# Dose from integrated bias charge: the assumption of a collisionless sheath

## Statement

A wafer of area $A$ is held at the potential $-V_0$ relative to a plasma. Singly charged positive ions enter the sheath with number-flux fractions $f_i$, where $\sum_i f_i=1$. An ion of species $i$ contains $n_i$ dopant atoms. It ejects on average $\gamma_i$ electrons when it strikes the wafer with the energy $eV_0$, where $e$ is the elementary charge. If the ions cross the sheath without collisions, the implanted dopant dose is

$$D_0=\frac{Q}{eA}\,\frac{\bar n}{1+\bar\gamma},\qquad \bar n=\sum_i f_i n_i,\qquad \bar\gamma=\sum_i f_i\gamma_i . \tag{1}$$

Here $Q$ is the conduction charge through the bias lead, counted positive when positive ions arrive at the wafer or electrons leave it.

Now let an ion $i$ take an electron from a gas molecule $g$ inside the sheath:

$$i^+ + g\;\longrightarrow\; i + g^+ .$$

The fast neutral $i$ and the new ion $g^+$ both reach the wafer, and together they carry one elementary charge. For a gas density $N_g$, a cross-section $\sigma_{ig}$ and a sheath width $s$, define

$$p_{ig}=N_g\,\sigma_{ig}\,s,\qquad P_i=\sum_g p_{ig}. \tag{2}$$

For $P_i\ll1$, $\bar n>0$ and the premises listed below, the dose at the same $Q$ is, to first order in the $p_{ig}$,

$$\frac{D}{D_0}=1+\delta_n-\delta_q , \tag{3}$$

$$\delta_n=\frac{1}{\bar n}\sum_{i,g}f_i\,p_{ig}\,n_g,\qquad 
\delta_q=\frac{1}{1+\bar\gamma}\sum_{i,g}f_i\,p_{ig}\left[b\gamma_g-(1-a)\gamma_i\right]. \tag{4}$$

The quantities $n_g$ and $\gamma_g$ belong to the ion $g^+$. The constants are $a=3/5$ and $b=\tfrac34 B(\tfrac34,\tfrac32)$ = 0.719, where $B$ is Euler's beta function. The term $\delta_n$ counts dopant atoms drawn from the gas within the sheath, and $\delta_q$ counts the change in collected charge caused by altered electron emission.

For the model of arsine in hydrogen at 3 kV treated below, with its assumed parameters, $\delta_n$ is 8.71 % and $\delta_q$ is 1.25 %. The dose exceeds the value of Eq. (1) by 7.46 %.

## Premises

Equation (1) rests on four premises.

1. The sheath is planar, uniform over the wafer and steady while charge is counted. The wafer is the whole collecting area, and $Q$ contains no displacement charge.
2. No plasma electron reaches the wafer. Every emitted electron crosses the sheath to the plasma without a collision.
3. The dose counts the dopant atoms brought by particles that were accelerated in the sheath, and all these atoms stay in the wafer.
4. Ions cross the sheath without collisions.

The correction keeps premises 1 to 3 and replaces premise 4 by the following model.

- **Collisions.** The gas is uniform and its molecules are treated as at rest. The single collision process is charge transfer, with cross-sections independent of energy and with no exchange of momentum. The neutral keeps its velocity and reaches the wafer without a further collision. The new ion starts from rest.
- **Emission.** The electron yield is proportional to the impact speed and is the same for an ion and for the corresponding neutral. At impact energy $E$ it is $\gamma_i\sqrt{E/eV_0}$.
- **Field.** The space charge is that of the ions. They enter at rest at the sheath edge, where the field vanishes.

The $f_i$ are the fractions at the sheath edge, unless the superscript w marks them as fractions at the wafer.

## Where the assumption enters

Let $N_0$ ions enter the sheath during the count. Let $\nu$ be the mean number of dopant atoms delivered per entering ion, and $\Gamma$ the mean number of electrons emitted per entering ion. Charge transfer replaces one ion by another, so in a steady sheath $N_0$ ions reach the wafer with or without it. Each adds $e$ to $Q$, and by premise 2 so does each emitted electron. Hence

$$Q=eN_0(1+\Gamma),\qquad DA=N_0\,\nu .$$

Eliminating $N_0$ gives

$$D=\frac{Q}{eA}\,\frac{\nu}{1+\Gamma}. \tag{5}$$

Premise 4 has not been used so far. It enters twice in the step from Eq. (5) to Eq. (1). First, it makes the entering ion the one particle that arrives, so that $\nu=\bar n$. Second, it gives that particle the full energy $eV_0$, so that $\Gamma=\bar\gamma$. Dropping it therefore requires new values of both $\nu$ and $\Gamma$.

## Proof of the correction

### The potential profile

Let $x$ run from the sheath edge at $0$ to the wafer at $s$, and let $\phi(x)\ge0$ be the potential drop from the edge. Write $J$ for the ion current density, which excludes the emitted electrons, and $M_i$ for the ion masses.

Without collisions, species $i$ has the speed $\sqrt{2e\phi/M_i}$ and contributes the charge density $f_iJ\sqrt{M_i/2e\phi}$. Poisson's equation becomes

$$\varepsilon_0\frac{d^2\phi}{dx^2}=J\sqrt{\frac{M_*}{2e\phi}},\qquad \sqrt{M_*}=\sum_i f_i\sqrt{M_i},$$

where $\varepsilon_0$ is the vacuum permittivity. Substitution shows that the solution with vanishing drop and field at the edge and with $\phi(s)=V_0$ is the Child–Langmuir profile

$$\phi=V_0\,\xi^{4/3},\qquad \xi=\frac{x}{s},\qquad 
s^2=\frac{4\varepsilon_0}{9J}\sqrt{\frac{2e}{M_*}}\;V_0^{3/2}. \tag{6}$$

Charge transfer changes the space charge, and with it $s$ and the profile, by terms of first order in the $p_{ig}$. An ion that does not collide gains $eV_0$ whatever the profile. The width and the profile thus enter $\nu$ and $\Gamma$ through terms that already contain a factor $p_{ig}$, and Eq. (6) suffices at first order.

### One transfer

An ion $i$ transfers its charge to species $g$ in the interval $d\xi$ with probability $p_{ig}\,d\xi$. To first order it crosses without a transfer with probability $1-P_i$, and the position of a single transfer is uniformly distributed. Histories with two or more transfers are of second order.

After a transfer at $\xi$, the neutral arrives with the energy $eV_0\xi^{4/3}$ and the new ion with $eV_0(1-\xi^{4/3})$. The neutral still delivers its $n_i$ dopant atoms, and the new ion adds $n_g$. Therefore

$$\nu=\sum_i f_i\Big[(1-P_i)\,n_i+\sum_g p_{ig}(n_i+n_g)\Big]
=\bar n+\sum_{i,g}f_i\,p_{ig}\,n_g . \tag{7}$$

By the emission premise the two particles together eject

$$\gamma_i\,\xi^{2/3}+\gamma_g\sqrt{1-\xi^{4/3}}$$

electrons, in place of $\gamma_i$. The averages over the position of the transfer are

$$a=\int_0^1\xi^{2/3}\,d\xi=\frac35,$$

$$b=\int_0^1\sqrt{1-\xi^{4/3}}\;d\xi=\frac34\int_0^1u^{-1/4}(1-u)^{1/2}\,du=\frac34\,B\!\left(\tfrac34,\tfrac32\right),$$

where $u=\xi^{4/3}$. Weighting each history with its probability gives

$$\Gamma=\sum_i f_i\Big[(1-P_i)\,\gamma_i+\sum_g p_{ig}(a\gamma_i+b\gamma_g)\Big]
=\bar\gamma+\sum_{i,g}f_i\,p_{ig}\left[b\gamma_g-(1-a)\gamma_i\right]. \tag{8}$$

With the definitions (4), Eqs. (7) and (8) read $\nu=\bar n(1+\delta_n)$ and $1+\Gamma=(1+\bar\gamma)(1+\delta_q)$. Equation (5) then gives $D/D_0=(1+\delta_n)/(1+\delta_q)$, whose first-order expansion is Eq. (3).

### Signs

No term of $\delta_n$ is negative. A transfer to a molecule that contains dopant raises the dose per entering ion, even when the entering ion contains none.

The terms of $\delta_q$ can have either sign. For a transfer between an ion and its own parent gas, the bracket in Eq. (8) is $(a+b-1)\gamma_i$, and $a+b-1$ = 0.319 is positive. Sharing the energy between two like particles thus releases more electrons, which lowers the dose at fixed $Q$. For unlike partners the bracket is negative when $\gamma_g/\gamma_i$ is below $(1-a)/b$ = 0.556.

## Size for arsine in hydrogen

Take a silicon wafer of diameter 300 mm biased at 3 kV, and a charge reading of 2 C. The gas is ideal, at 0.5 Pa and 300 K, and consists of arsine at mole fraction 0.05 in hydrogen, in the sheath as in the feed.

The model plasma has two ions. They are H₂⁺, labelled H, with mass 2 amu and $n_{\rm H}=0$, and AsH₃⁺, labelled As, with mass 78 amu and $n_{\rm As}=1$. The same labels denote the parent gases. The following parameters are assumed, so the results are those of the model:

- an ion current density of 2 mA/cm²;
- an arsine-ion flux fraction $f_{\rm As}$ of 0.1;
- electron yields $\gamma_{\rm H}$ of 1 and $\gamma_{\rm As}$ of 0.5;
- the cross-sections in the table, with one common value for both ions on arsine.

These values give $\bar\gamma$ = 0.950, and Eq. (1) gives a dose of 9.06 × 10¹⁴ cm⁻². The effective mass $M_*$ is 4.65 amu, and Eq. (6) gives a sheath width of 1.44 cm. The total gas density is 1.21 × 10¹⁴ cm⁻³. Equations (2) and (8) then yield the last two columns.

| Ion $i$ | Gas $g$ | Assumed $\sigma_{ig}$ (Å²) | $p_{ig}$ | Contribution to $\Gamma-\bar\gamma$ |
|---|---|---|---|---|
| H₂⁺ | H₂ | 5 | 0.0828 | 0.0238 |
| H₂⁺ | AsH₃ | 10 | 0.00871 | −3.18 × 10⁻⁴ |
| AsH₃⁺ | H₂ | 1 | 0.0166 | 8.59 × 10⁻⁴ |
| AsH₃⁺ | AsH₃ | 10 | 0.00871 | 1.39 × 10⁻⁴ |

The expansion parameters are $P_{\rm H}$ = 0.0915 and $P_{\rm As}$ = 0.0253. The last column sums to 0.0244, and its largest entry comes from hydrogen ions in hydrogen. Division by $1+\bar\gamma$ gives $\delta_q$ = 1.25 %.

Since both ions have the same cross-section $\sigma_{\rm As}$ on arsine, the dopant term reduces to

$$\delta_n=\frac{N_{\rm As}\,\sigma_{\rm As}\,s}{f_{\rm As}}, \tag{9}$$

which is 8.71 %. A fraction of 0.87 % of the entering ions transfer their charge to arsine, but each such event adds an arsenic atom to a flux that holds $f_{\rm As}$ atoms per ion. This is the origin of the factor $1/f_{\rm As}$. At fixed flux fractions, cross-section and temperature, Eqs. (6) and (9) make $\delta_n$ proportional to the arsine partial pressure and to $V_0^{3/4}J^{-1/2}$.

The net correction is 7.46 %, and the corrected dose is 9.73 × 10¹⁴ cm⁻². The added arsine ions arrive with the mean energy

$$eV_0\int_0^1\left(1-\xi^{4/3}\right)d\xi=\tfrac47\,eV_0 ,$$

which is 1.71 keV.

## Repeated transfers in the same field

With the width and profile held at Eq. (6), the two-ion model can be summed over any number of transfers. Let $y(\xi)$ be the fraction of the ion flux carried by AsH₃⁺. Transfers between like partners leave it unchanged, so

$$\frac{dy}{d\xi}=p_{\rm H,As}(1-y)-p_{\rm As,H}\,y,\qquad y(0)=f_{\rm As}.$$

The solution is $y=y_\infty+(f_{\rm As}-y_\infty)e^{-\kappa\xi}$, with $\kappa=p_{\rm H,As}+p_{\rm As,H}$ and $y_\infty=p_{\rm H,As}/\kappa$. New ions of species $g$ are created, per entering ion and per unit $\xi$, at the rate

$$r_g(\xi)=(1-y)\,p_{{\rm H},g}+y\,p_{{\rm As},g}.$$

The common cross-section on arsine makes $r_{\rm As}$ constant. Hence $\nu=\bar n+\int_0^1 r_{\rm As}\,d\xi$ coincides with Eq. (7), and Eq. (9) holds to all orders at the given width.

An ion that starts from rest at $\xi$ either survives to the wafer or is neutralised at some $\eta>\xi$. Its own mean yield, as ion or as neutral, is

$$Y_g(\xi)=\gamma_g\left[e^{-P_g(1-\xi)}\sqrt{1-\xi^{4/3}}+\int_\xi^1P_g\,e^{-P_g(\eta-\xi)}\sqrt{\eta^{4/3}-\xi^{4/3}}\;d\eta\right].$$

Adding the entering ions and those created in the sheath gives

$$\Gamma=\sum_i f_i\,Y_i(0)+\sum_g\int_0^1 r_g(\xi)\,Y_g(\xi)\,d\xi . \tag{10}$$

Numerical integration gives $\Gamma-\bar\gamma$ = 0.0242. Equation (5) then puts the dose 7.38 % above $D_0$, against 7.46 % from Eq. (3).

## Flux fractions specified at the wafer

The size of the correction depends on the plane at which the flux fractions are specified. Each transfer removes an ion $i$ from the ion flux and adds an ion $g$. To first order, the averages over the ions that arrive at the wafer are therefore

$$\bar n^{\rm w}=\bar n+\sum_{i,g}f_i\,p_{ig}(n_g-n_i),\qquad 
\bar\gamma^{\rm w}=\bar\gamma+\sum_{i,g}f_i\,p_{ig}(\gamma_g-\gamma_i),$$

with the yields still taken at the full energy. Let $D_0^{\rm w}$ be Eq. (1) evaluated with these averages. Subtracting them from Eqs. (7) and (8) and expanding Eq. (5) gives

$$\frac{D}{D_0^{\rm w}}=1+\frac{1}{\bar n}\sum_i f_i\,P_i\,n_i-\frac{1}{1+\bar\gamma}\sum_{i,g}f_i\,p_{ig}\left[a\gamma_i-(1-b)\gamma_g\right]. \tag{11}$$

The ions created in the sheath are now included in the fractions, and the uncounted dopant is that carried by the fast neutrals. With a single dopant-bearing ion, the first correction term equals $P_{\rm As}$ and has no factor $1/f_{\rm As}$. In the model it is 2.53 %, and the emission term to be subtracted is 1.41 %. The net correction is 1.11 % for fractions specified at the wafer, smaller than the 7.46 % for fractions specified at the sheath edge.

Specifying the fractions at the wafer removes the factor $1/f_{\rm As}$, as the plot of the net corrections from Eqs. (3) and (11) against the edge fraction $f_{\rm As}$ shows, with the sheath width following Eq. (6) and the other parameters of the model fixed. The correction to $D_0$ approaches $\delta_n$ and grows steeply when arsine ions are scarce, while $\delta_q$ cancels much of $\delta_n$ when they dominate the flux. The correction to $D_0^{\rm w}$ stays near 1 % throughout, so it is the smaller of the two at the assumed $f_{\rm As}$ = 0.1 but the larger as $f_{\rm As}$ approaches 1.

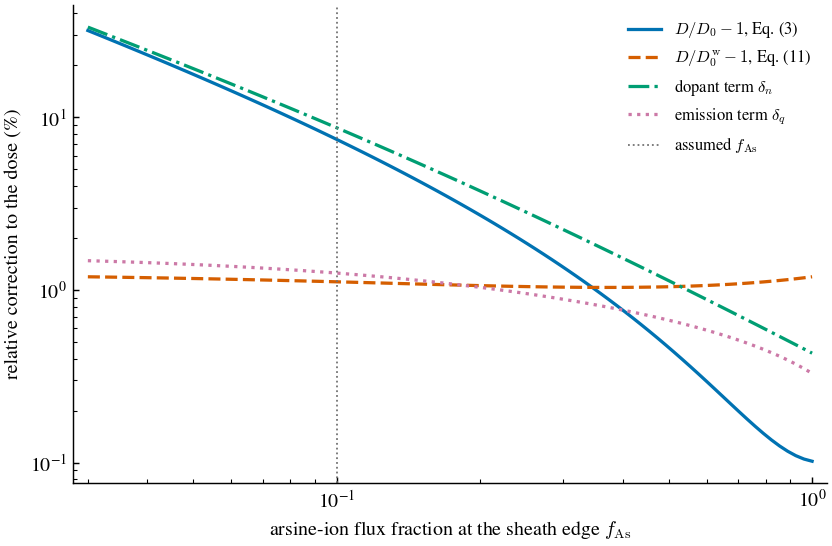

